Thermal snapback of a voltage-driven bipolar transistor, and the ballast that removes it

Student: My power transistor has a fixed base-emitter voltage, and the claim is that its current can run away at a collector voltage of 60 V. I don't see it. A fixed voltage should set a fixed current.

Lecturer: It does at a fixed junction temperature. Here the current heats the junction, and a hotter junction needs less voltage for the same current. Let me state the model before we argue.

I is the collector current. The base current is taken as zero, so I is also the emitter current. A resistor RE, the ballast, sits in series with the emitter. VBE is the applied drive voltage across junction and ballast together. VCE is the voltage across the transistor without the ballast, and it is held constant. The ballast gives off its heat elsewhere. The mount stays at T0, and the junction is at T0 + θ, with one temperature throughout. The drive voltage obeys

VBE = VT ln(I/I0) + I RE − φ θ, with VT = kT0/q. (1)

I0 is a constant current, q is the elementary charge, and φ = −∂VBE/∂T at fixed I is a positive constant.

Student: Stop there. The junction heats up, but you keep T0 inside VT. Isn't that inconsistent?

Lecturer: It goes together with the constant φ. Take the mixed derivative of VBE with respect to I and T. In one order it is −∂φ/∂I. In the other it is the temperature derivative of the slope ∂VBE/∂I = VT/I + RE. If φ does not depend on I, that slope cannot depend on T. So a constant φ and a constant RE require a constant VT.

Student: Fine, it's a consistent model. Where does the runaway come from?

FIRST DERIVATION: THE STEADY-STATE CURVE

Lecturer: Start with steady states. The transistor dissipates VCE I, and a constant thermal resistance Rth carries that heat to the mount. Hence

θ = Rth VCE I. (2)

Put this into (1):

VBE = VT ln(I/I0) + I RE − φ Rth VCE I. (3)

This is the drive voltage needed to hold a current I after the temperature has settled. Differentiate at constant VCE:

dVBE/dI = VT/I + RE − φ Rth VCE. (4)

Student: The first two terms are positive and the last is negative. So it depends on which wins.

Lecturer: Yes, and the first term shrinks as I grows. Suppose φ Rth VCE > RE. Then the slope is zero at one current,

Ipk = VT / (φ Rth VCE − RE). (5)

Below Ipk the slope is positive, and above it the slope is negative. The curve therefore has a single maximum. Since (φ Rth VCE − RE) Ipk = VT, its height is

Vpk = VT [ln(Ipk/I0) − 1]. (6)

If you step the current upward, VBE climbs to Vpk and then falls back. That is the thermal snapback.

Student: And if the ballast wins?

Lecturer: If RE ≥ φ Rth VCE, the slope in (4) is at least VT/I, which is positive at every finite current. There is no maximum and no snapback. So the ballast condition is

RE ≥ φ Rth VCE. (7)

Student: You included the equals sign. Isn't that the borderline case, where it just fails?

Lecturer: At equality the last two terms of (4) cancel and the slope is VT/I. It tends to zero as I grows without limit, but it reaches zero at no finite current.

Student: I accept the curve. But a falling curve is only geometry. You haven't shown that anything moves.

Lecturer: That is a fair objection, because (2) assumed that nothing moves. So let us drop (2) and find the threshold again from the motion of the temperature.

SECOND DERIVATION: A TEMPERATURE DISTURBANCE IN TIME

Lecturer: Give the junction a heat capacity Cth. Its energy balance is

Cth dθ/dt = VCE I − θ/Rth. (8)

Hold VBE constant and let the transistor sit in a steady state with current I. Now raise the junction temperature by a small amount δθ. The current responds at once, by δI. Since VBE in (1) may not change,

(VT/I + RE) δI − φ δθ = 0,

so

δI = φ δθ / (VT/I + RE). (9)

Student: So the current rises with temperature, with or without ballast. Then it should run away in every case.

Lecturer: A rise in current is not enough. The extra heating must beat the extra cooling. Linearise (8) and insert (9):

Cth dδθ/dt = VCE δI − δθ/Rth = (δθ/Rth)(G − 1), (10)

where

G = φ Rth VCE / (VT/I + RE). (11)

G is the loop gain: one kelvin of disturbance produces enough extra power to sustain G kelvin. The solution of (10) is δθ ∝ exp(λt), with

λ = (G − 1)/(Rth Cth). (12)

For G < 1 the disturbance dies out. For G > 1 it grows. The boundary G = 1 means

VT/I + RE = φ Rth VCE,

and solving for I gives VT/(φ Rth VCE − RE), provided φ Rth VCE > RE. That is Ipk again.

Student: And the ballast condition?

Lecturer: Let RE ≥ φ Rth VCE. The denominator of (11) exceeds RE at every finite current, because VT/I is positive. So G < φ Rth VCE/RE ≤ 1, and every steady state is stable against this disturbance. We recover (7) without having drawn the curve.

Student: Isn't it the same calculation in disguise? You used VT/I + RE both times.

Lecturer: Both use the transistor law (1), so that slope must appear in both. The questions differ. The first asks how the voltage varies from one steady state to the next. The second asks whether a single steady state survives a disturbance. The answers are linked by

dVBE/dI = (VT/I + RE)(1 − G),

which follows from (4) and (11). The bracket VT/I + RE is positive, so a falling curve and a growing disturbance occur at the same currents.

WHAT HAPPENS ABOVE THE PEAK

Student: Suppose φ Rth VCE > RE and I set VBE a little above Vpk. Where does the current settle?

Lecturer: Nowhere in this model. Write Vs(I) for the right-hand side of (3). Solve (1) for θ and put it into (8). After multiplying by Rth you get

Rth Cth dθ/dt = [VBE − Vs(I)]/φ.

Vs(I) never exceeds Vpk, so

dθ/dt ≥ (VBE − Vpk)/(φ Rth Cth) > 0.

The temperature keeps rising at no less than this rate, and by (9) the current rises with it. I call this forward second breakdown by the thermal route. Condition (7) excludes it, because then Vs(I) has no peak to cross.

NUMBERS FOR A MODEL AUDIO TRANSISTOR

Student: Let me see whether this matters at 60 V.

Lecturer: Take a model silicon transistor on a mount at 300 K. I assume φ = 0.002 V/K, Rth = 1.5 K/W, RE = 0.1 Ω, I0 = 10⁻¹² A and Cth = 0.1 J/K. Then:

VT = 0.0259 V
φ Rth VCE = 0.180 Ω
Ipk = 0.323 A
Vpk = 0.659 V
θ at the peak = 29.1 K

Student: I do have a ballast, and it still snaps back.

Lecturer: It is smaller than φ Rth VCE, so it moves the peak without removing it. With RE = 0 the peak would lie at 0.144 A. The temperature rise there would be VT/φ = 12.9 K, whatever Rth and VCE are, because both cancel when (5) is put into (2).

Student: Show me the two sides of the threshold.

Lecturer: At 0.2 A the loop gain is 0.785 and λ = −1.43 per second, so a disturbance decays. At 0.5 A the gain is 1.19 and λ = 1.24 per second, so it grows. If you instead set VBE 0.01 V above Vpk, the junction heats by at least 33.3 K per second.

Student: What if I raise the ballast to an assumed 0.22 Ω?

Lecturer: Then (7) is met at 60 V, and G stays below 0.818 at every current. You can also keep the 0.1 Ω ballast and lower the collector voltage. Solving (7) for VCE gives

VCE ≤ RE/(φ Rth) = 33.3 V.

Up to that voltage the model has no thermal snapback at any current. Above it, (5) is the current boundary of the region that is thermally stable under voltage drive, and the boundary falls as VCE rises.

The plot below shows the steady-state drive voltage (3) against current for three values of RE, with VCE held at 60 V and the other parameters as above. With no ballast the curve peaks and falls back, and with 0.1 Ω it still does so, but at a higher current. With 0.22 Ω it rises all the way.

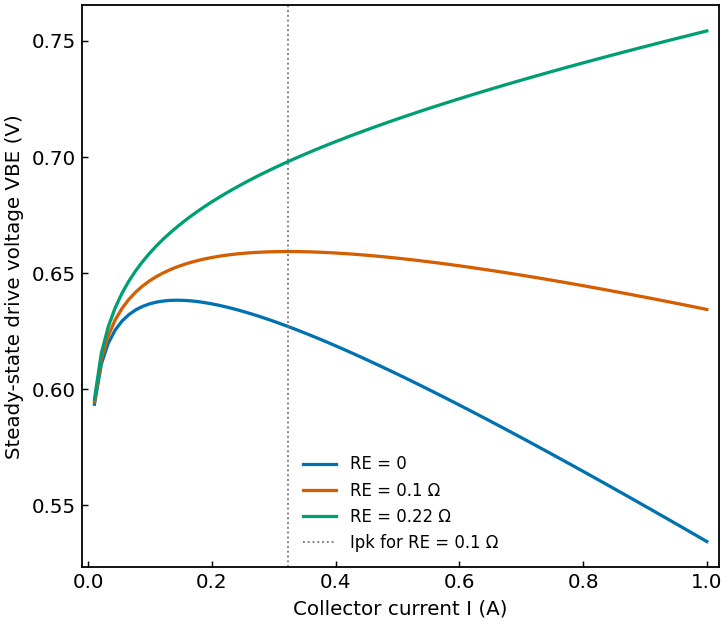

WHAT EACH ROUTE ASSUMES

Student: If both routes end at the same formula, why keep two?

Lecturer: Because they rest on different premises. First, what they share:

• The base current is zero, and VCE across the transistor is constant.
• The junction has one temperature, and the mount stays at T0.
• Rth and RE are constant, and the ballast does not heat the junction.

The first route adds these:

• Every point on the curve is a steady state, so (2) holds.
• Law (1) holds with the same VT, φ and I0 along the whole curve. The single maximum and its height (6) depend on this.

It needs no heat capacity. By itself it says nothing about stability.

The second route adds these:

• VBE is held constant in time.
• One heat capacity describes the junction, and the current follows the temperature without delay.
• The disturbance is small enough to linearise.

Student: Does the second route need φ to be the same at all currents?

Lecturer: Not to test one operating point. Equation (10) uses φ and the slope ∂VBE/∂I at that point alone, so you may insert their local values. You need constant coefficients when you turn G = 1 into the closed formula (5), or when you claim (7) for all currents at once.

Student: So the curve tells me where the steady states are, and the disturbance tells me which of them survive.

Lecturer: Yes. When φ Rth VCE > RE, each drive voltage below Vpk has two steady states, because Vs(I) falls without limit towards both zero and infinite current. The one below Ipk has G < 1 and is stable. The one above has G > 1 and is unstable. At Vpk they merge, and beyond it there are none.